## Separating elimination and binding energies for TMGa in excess NH₃

In the hot boundary layer, trimethylgallium (TMGa) binds ammonia reversibly, and the adduct eliminates methane:

$$\mathrm{Ga(CH_3)_3+NH_3\rightleftharpoons (CH_3)_3Ga{:}NH_3\xrightarrow{k_e}(CH_3)_2GaNH_2+CH_4}.$$

The model assumes that binding stays at equilibrium, that elimination is irreversible and is the sole loss of TMGa, and that the excess NH₃ pressure $p$ is constant. The gas is ideal. With $K=p_{\rm adduct}/(p_{\rm TMGa}\,p)$, the bound fraction of TMGa is $\theta=Kp/(1+Kp)$. The first-order loss coefficient of total TMGa, free plus bound, is therefore

$$k_{\rm obs}=k_e\theta=\frac{k_eKp}{1+Kp}.$$

### Problem

The readings below were made for this exercise and rounded as data are. Each has an independent relative standard error $s=$ 2%, rounding included.

| $T$ (K) | $k_{\rm obs}$ at $p_a=$ 10 kPa (s⁻¹) | $k_{\rm obs}$ at $p_b=$ 80 kPa (s⁻¹) |
|---|---|---|
| 550 | 1.78 | 3.74 |
| 620 | 9.05 | 46.8 |

Infer the elimination energy $E_e$ and the association enthalpy $\Delta H$, with their standard errors. Decide whether the apparent activation energy can become negative at any NH₃ pressure. Temperatures and pressures are taken as error-free, and $E_e$ and $\Delta H$ as independent of temperature.

### Apparent activation energy

Define $E_{\rm app}=-R\,\partial\ln k_{\rm obs}/\partial(1/T)$ at fixed $p$. The Arrhenius and van 't Hoff laws give

$$\frac{d\ln k_e}{d(1/T)}=-\frac{E_e}{R},\qquad \frac{d\ln K}{d(1/T)}=-\frac{\Delta H}{R}.$$

Since $\partial\ln\theta/\partial\ln K=1-\theta$,

$$E_{\rm app}=E_e+(1-\theta)\Delta H .$$

For exothermic binding, $E_{\rm app}<0$ requires $(1-\theta)|\Delta H|>E_e$. Because $0<\theta<1$, and $\theta\to0$ as $p\to0$, some pressure satisfies this if and only if the low-pressure limit $E_0=E_e+\Delta H$ is negative.

### Inversion

At each temperature the reciprocal rate is linear in $1/p$:

$$\frac1{k_{\rm obs}}=\frac1{k_e}+\frac1{k_eK}\frac1p .$$

Two pressures fix both coefficients:

$$k_e=\frac{p_b-p_a}{p_b/k_b-p_a/k_a},\qquad
K=\frac{p_b/k_b-p_a/k_a}{p_ap_b(1/k_a-1/k_b)} .$$

Here $k_a$ and $k_b$ are the readings at $p_a$ and $p_b$. The results are:

| $T$ (K) | $k_e$ (s⁻¹) | $K$ (kPa⁻¹) | $\theta(p_a)$ | $\theta(p_b)$ |
|---|---|---|---|---|
| 550 | 4.44 | 0.0670 | 0.401 | 0.843 |
| 620 | 116 | 0.00848 | 0.0781 | 0.404 |

With $D=1/T_1-1/T_2$, where $T_1<T_2$, integration of the two temperature laws gives

$$E_e=\frac RD\ln\frac{k_{e,2}}{k_{e,1}},\qquad
\Delta H=\frac RD\ln\frac{K_2}{K_1}.$$

Hence $E_e=$ 132.1 kJ/mol, $\Delta H=$ -83.7 kJ/mol and $E_0=$ 48.4 kJ/mol.

### How the errors carry through

Let $\delta_a=d\ln k_a$, $\delta_b=d\ln k_b$, $u=Kp_a$ and $v=Kp_b$. Differentiating the inversion formulas gives, to first order,

$$d\ln k_e=\frac{(1+v)\delta_b-(1+u)\delta_a}{v-u},$$

$$d\ln K=G(\delta_a-\delta_b),\qquad G=\frac{(1+u)(1+v)}{v-u}.$$

Their sum is

$$d\ln(k_eK)=\frac{v(1+u)\delta_a-u(1+v)\delta_b}{v-u}.$$

A calibration factor common to both readings at one temperature thus cancels from $K$ but passes fully into $k_e$.

The four errors are independent, so their contributions add in quadrature. With the index $i$ running over the two temperatures,

$$\sigma_{E_e}=\frac{Rs}{D}\left[\sum_i\frac{(1+u_i)^2+(1+v_i)^2}{(v_i-u_i)^2}\right]^{1/2},$$

$$\sigma_{\Delta H}=\frac{\sqrt2\,Rs}{D}\left[\sum_iG_i^2\right]^{1/2},$$

$$\sigma_{E_0}=\frac{Rs}{D}\left[\sum_i\frac{v_i^2(1+u_i)^2+u_i^2(1+v_i)^2}{(v_i-u_i)^2}\right]^{1/2}.$$

The standard errors are 3.0 kJ/mol for $E_e$, 4.4 kJ/mol for $\Delta H$ and 2.0 kJ/mol for $E_0$. The last is smaller than either of the others because the errors of $E_e$ and $\Delta H$ are anticorrelated. Their covariance is

$$\operatorname{cov}(E_e,\Delta H)=-\left(\frac{Rs}{D}\right)^2\sum_i\frac{G_i(2+u_i+v_i)}{v_i-u_i},$$

which corresponds to a correlation coefficient of -0.92. Treating the two errors as independent would overstate $\sigma_{E_0}$.

The amplification $G$ also shows where to measure. For a fixed ratio $w=p_b/p_a$,

$$G=\frac{1/u+1+w+wu}{w-1},$$

which is smallest at $u=1/\sqrt w$, that is, at $K\sqrt{p_ap_b}=1$. The minimum is $(\sqrt w+1)/(\sqrt w-1)=$ 2.09, against $G=$ 2.26 at 550 K and 3.07 at 620 K. For the smallest error in $K$ at a given ratio, the pressure pair should therefore bracket $1/K$ symmetrically on a logarithmic scale.

### Answer

The inferred $E_0$ is positive by more than ten standard errors. Within the model and its stated errors, the data therefore speak against a negative apparent activation energy at any NH₃ pressure. Weak population of the adduct lowers $E_{\rm app}$ without reversing its sign: at $p_a$ it falls from 82.0 kJ/mol at 550 K to 54.9 kJ/mol at 620 K.

The NH₃ pressure $p$ moves $E_{\rm app}$ between the limits $E_0$ and $E_e$, as plotted for fixed temperatures of 550 K and 620 K with the inferred parameters. Both curves level off at $E_0$ towards low pressure, well above zero, and the rise towards $E_e$ comes at higher pressure for the hotter gas.

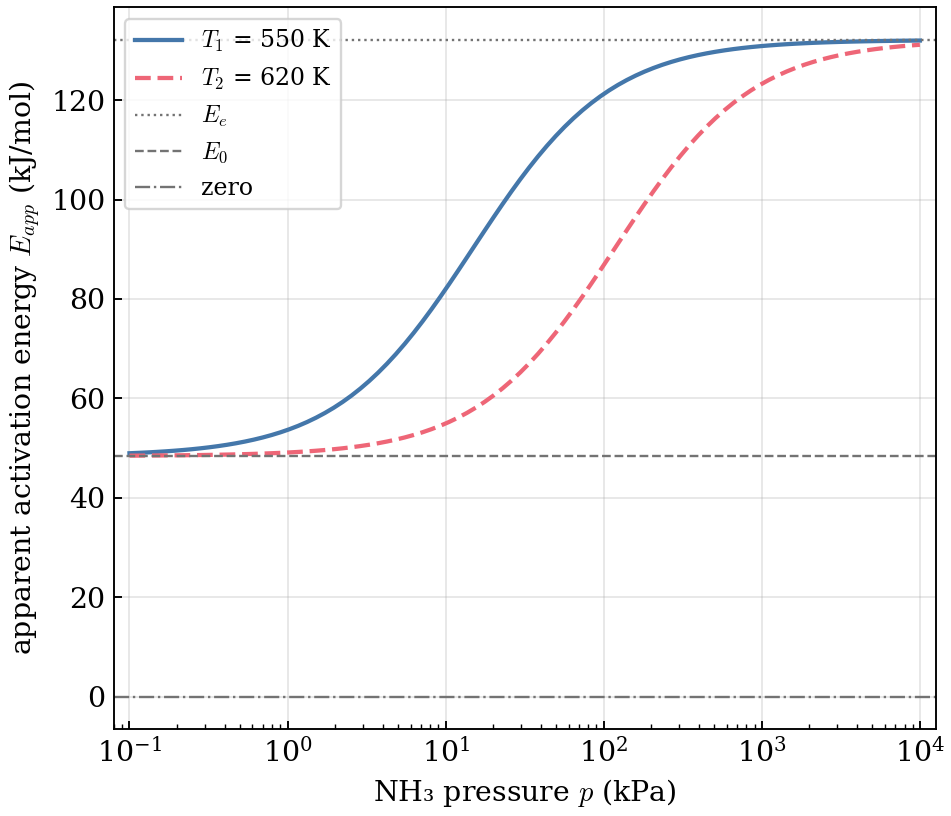

The definition of $E_{\rm app}$ requires its average over $1/T$ to equal the slope between the two readings at $p_a$, $(R/D)\ln(k_{a,2}/k_{a,1})=$ 65.9 kJ/mol. Integrating $E_e+(1-\theta)\Delta H$ with the inferred parameters reproduces this value.